# Appendix: Kohn–Sham gap and spin couplings of N₂ from four π→π* levels

## Data and model

The following vertical excitation energies of N₂ are made for this exercise. Their errors are independent, each with standard uncertainty $\eta$ = 0.02 eV, rounding included.

| Symbol | State | Energy (eV) |
|---|---|---|
| $E_1$ | $^3\Sigma_u^+$ | 7.85 |
| $E_2$ | $^3\Delta_u$ | 8.80 |
| $E_3$ | $^1\Delta_u$ | 10.25 |
| $E_4$ | $^1\Sigma_u^-$ | 9.67 |

Sought are the Kohn–Sham gap $\omega$ between the $\pi_u$ and $\pi_g$ levels and the couplings that displace singlets and triplets from it.

The model has a closed-shell ground state, real spin-restricted orbitals and no spin–orbit interaction. Its kernel is adiabatic and local, $f_{\sigma\tau}(\mathbf r)=\partial^2e_{xc}/\partial n_\sigma\partial n_\tau$, where $e_{xc}$ is the exchange–correlation energy per volume and the derivatives are taken at the ground-state spin densities. The response is restricted to the four $\pi_u\to\pi_g$ orbital pairs, and the inferred parameters belong to this model. Formulas use Hartree atomic units.

## Singlet and triplet equations

Let $i,j$ label occupied orbitals, $a,b$ virtual orbitals, and $\omega_{ia}$ their energy differences. Casida's equation for an excitation energy $E$ reads

$$\omega_{ia}^2F_{ia\sigma}+2\sum_{jb\tau}\sqrt{\omega_{ia}\omega_{jb}}\,\big[(ia|jb)+(ia|f_{\sigma\tau}|jb)\big]F_{jb\tau}=E^2F_{ia\sigma}.$$

Here $(ia|jb)$ is the Coulomb integral between the pair densities $\phi_i\phi_a$ and $\phi_j\phi_b$, and $(ia|f|jb)=\int\phi_i\phi_a\,f\,\phi_j\phi_b\,d^3r$.

For a closed shell $f_{\uparrow\uparrow}=f_{\downarrow\downarrow}$ and $f_{\uparrow\downarrow}=f_{\downarrow\uparrow}$. Adding and subtracting the equations for the two spins therefore decouples the singlet amplitudes $F^S=(F_\uparrow+F_\downarrow)/\sqrt2$ from the $M_S=0$ triplet amplitudes $F^T=(F_\uparrow-F_\downarrow)/\sqrt2$. Each set obeys Casida's equation without spin indices, the bracket being replaced by

$$K^S_{ia,jb}=2(ia|jb)+(ia|f_{\uparrow\uparrow}+f_{\uparrow\downarrow}|jb),$$

$$K^T_{ia,jb}=(ia|f_{\uparrow\uparrow}-f_{\uparrow\downarrow}|jb).$$

The spin-independent Hartree term cancels in the difference. For a normalised eigenvector the transition dipole is

$$\boldsymbol\mu=-\sum_{ia}\sqrt{\omega_{ia}/E}\,\langle i|\mathbf r|a\rangle\,(F_{ia\uparrow}+F_{ia\downarrow}).$$

Triplet roots have $F_\uparrow=-F_\downarrow$ and hence zero dipole strength.

## The π→π* block

In cylindrical coordinates $(\rho,\varphi,z)$ about the bond, with the origin at its midpoint, the occupied $x,y$ orbitals are $p(\rho,z)\,(\cos\varphi,\sin\varphi)/\sqrt\pi$, with $p$ even in $z$. The virtual orbitals have the same form with an odd function $q(\rho,z)$. Writing the occupied orbital first, the pairs combine as follows.

| Symmetry | Combination | Pair density |
|---|---|---|
| $\Sigma_u^+$ | $(xx+yy)/\sqrt2$ | $pq/(\sqrt2\,\pi)$ |
| $\Delta_u$ | $(xx-yy)/\sqrt2$ | $pq\cos2\varphi/(\sqrt2\,\pi)$ |
| $\Delta_u$ | $(xy+yx)/\sqrt2$ | $pq\sin2\varphi/(\sqrt2\,\pi)$ |
| $\Sigma_u^-$ | $(xy-yx)/\sqrt2$ | $0$ |

Cylindrical symmetry makes both coupling matrices diagonal in this basis. All pairs share the gap $\omega$, so a diagonal element $K$ gives

$$E^2=\omega^2+2\omega K.\tag{1}$$

Let $J$ be the Coulomb integral of a $\Delta_u$ pair density with itself, and $X_{\sigma\tau}$ the corresponding kernel integral. The singlet and triplet $\Delta_u$ couplings are

$$S=2J+X_{\uparrow\uparrow}+X_{\uparrow\downarrow},\qquad T=X_{\uparrow\uparrow}-X_{\uparrow\downarrow}.$$

The kernel is independent of $\varphi$, and $\cos^22\varphi$ averages to $1/2$, so the $^3\Sigma_u^+$ coupling is $2T$. The $\Sigma_u^-$ couplings vanish with the pair density. Thus

$$E_1^2=\omega^2+4\omega T,\quad E_2^2=\omega^2+2\omega T,\quad E_3^2=\omega^2+2\omega S,\quad E_4=\omega.$$

## Inversion

The first three energies determine the parameters, and $E_4$ is kept as a test. For $2E_2^2>E_1^2$, which the data satisfy, the unique solution with $\omega>0$ is

$$\omega=\sqrt{2E_2^2-E_1^2},\qquad T=\frac{E_1^2-E_2^2}{2\omega},\qquad S=\frac{E_3^2-\omega^2}{2\omega}.\tag{2}$$

Raising $J$ by any amount while lowering both $X_{\uparrow\uparrow}$ and $X_{\uparrow\downarrow}$ by that amount leaves $S$ and $T$ unchanged. The data therefore do not fix $J$ itself. They fix the combination

$$D=J+X_{\uparrow\downarrow}=\frac{S-T}{2}=\frac{E_3^2-E_2^2}{4\omega},$$

which equals $J$ under the further premise $f_{\uparrow\downarrow}=0$.

## Propagation of errors

Differentiating the gap in (2), and then (1), gives

$$d\omega=\frac{2E_2\,dE_2-E_1\,dE_1}{\omega},\qquad dK=\frac{E}{\omega}\,dE-\Big(1+\frac K\omega\Big)d\omega.$$

With $t=1+T/\omega$ and $s=1+S/\omega$, the Jacobian of $(\omega,T,S)$ with respect to $(E_1,E_2,E_3)$ is

$$G=\frac1\omega\begin{pmatrix}-E_1&2E_2&0\\ tE_1&(1-2t)E_2&0\\ sE_1&-2sE_2&E_3\end{pmatrix}.$$

To first order in the errors, the covariance matrix is $C=\eta^2GG^{\mathsf T}$. The standard uncertainties $u$ are the square roots of its diagonal elements, and

$$u(D)=\tfrac12\sqrt{C_{SS}+C_{TT}-2C_{ST}}.$$

| Parameter | Value (eV) | $u$ (eV) |
|---|---|---|
| $\omega$ | 9.657 | 0.040 |
| $T$ | -0.819 | 0.021 |
| $S$ | 0.611 | 0.047 |
| $D$ | 0.715 | 0.016 |

Both couplings inherit the error of the gap, and their correlation coefficient is $C_{ST}/[u(S)u(T)]$ = 0.84. The shared error partly cancels in their difference, so $D$ has a smaller uncertainty than either. Omitting $C_{ST}$ would raise $u(D)$ to 0.026 eV.

A common offset of the three energies shifts $\omega$, $T$ and $S$ by that offset times the row sums of $G$, which are 1.01, −0.013 and −0.012. Such an offset thus goes mainly into the gap.

The unused datum gives the residual $E_4-\omega$ = 0.013 eV, with uncertainty $\sqrt{\eta^2+u(\omega)^2}$ = 0.045 eV. The data therefore satisfy the model's parameter-free relation $E_4^2=2E_2^2-E_1^2$ within one standard uncertainty.

How do the couplings move the four levels away from the Kohn–Sham gap? The plot shows the energies from (1) at fixed $\omega$ = 9.657 eV, with $S$ and $T$ multiplied by a common factor $\lambda$: $^1\Delta_u$ rises, $^3\Delta_u$ falls, $^3\Sigma_u^+$ falls about twice as far, and $^1\Sigma_u^-$ stays at $\omega$. At $\lambda=1$ the three shifted levels meet their data by construction, so only the agreement of $E_4$ with the flat line tests the model.

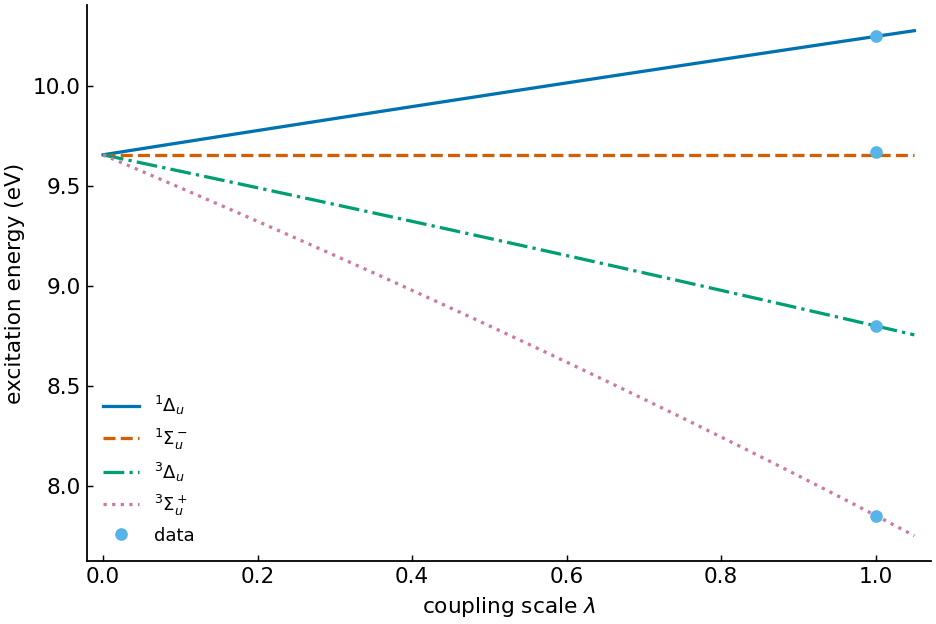

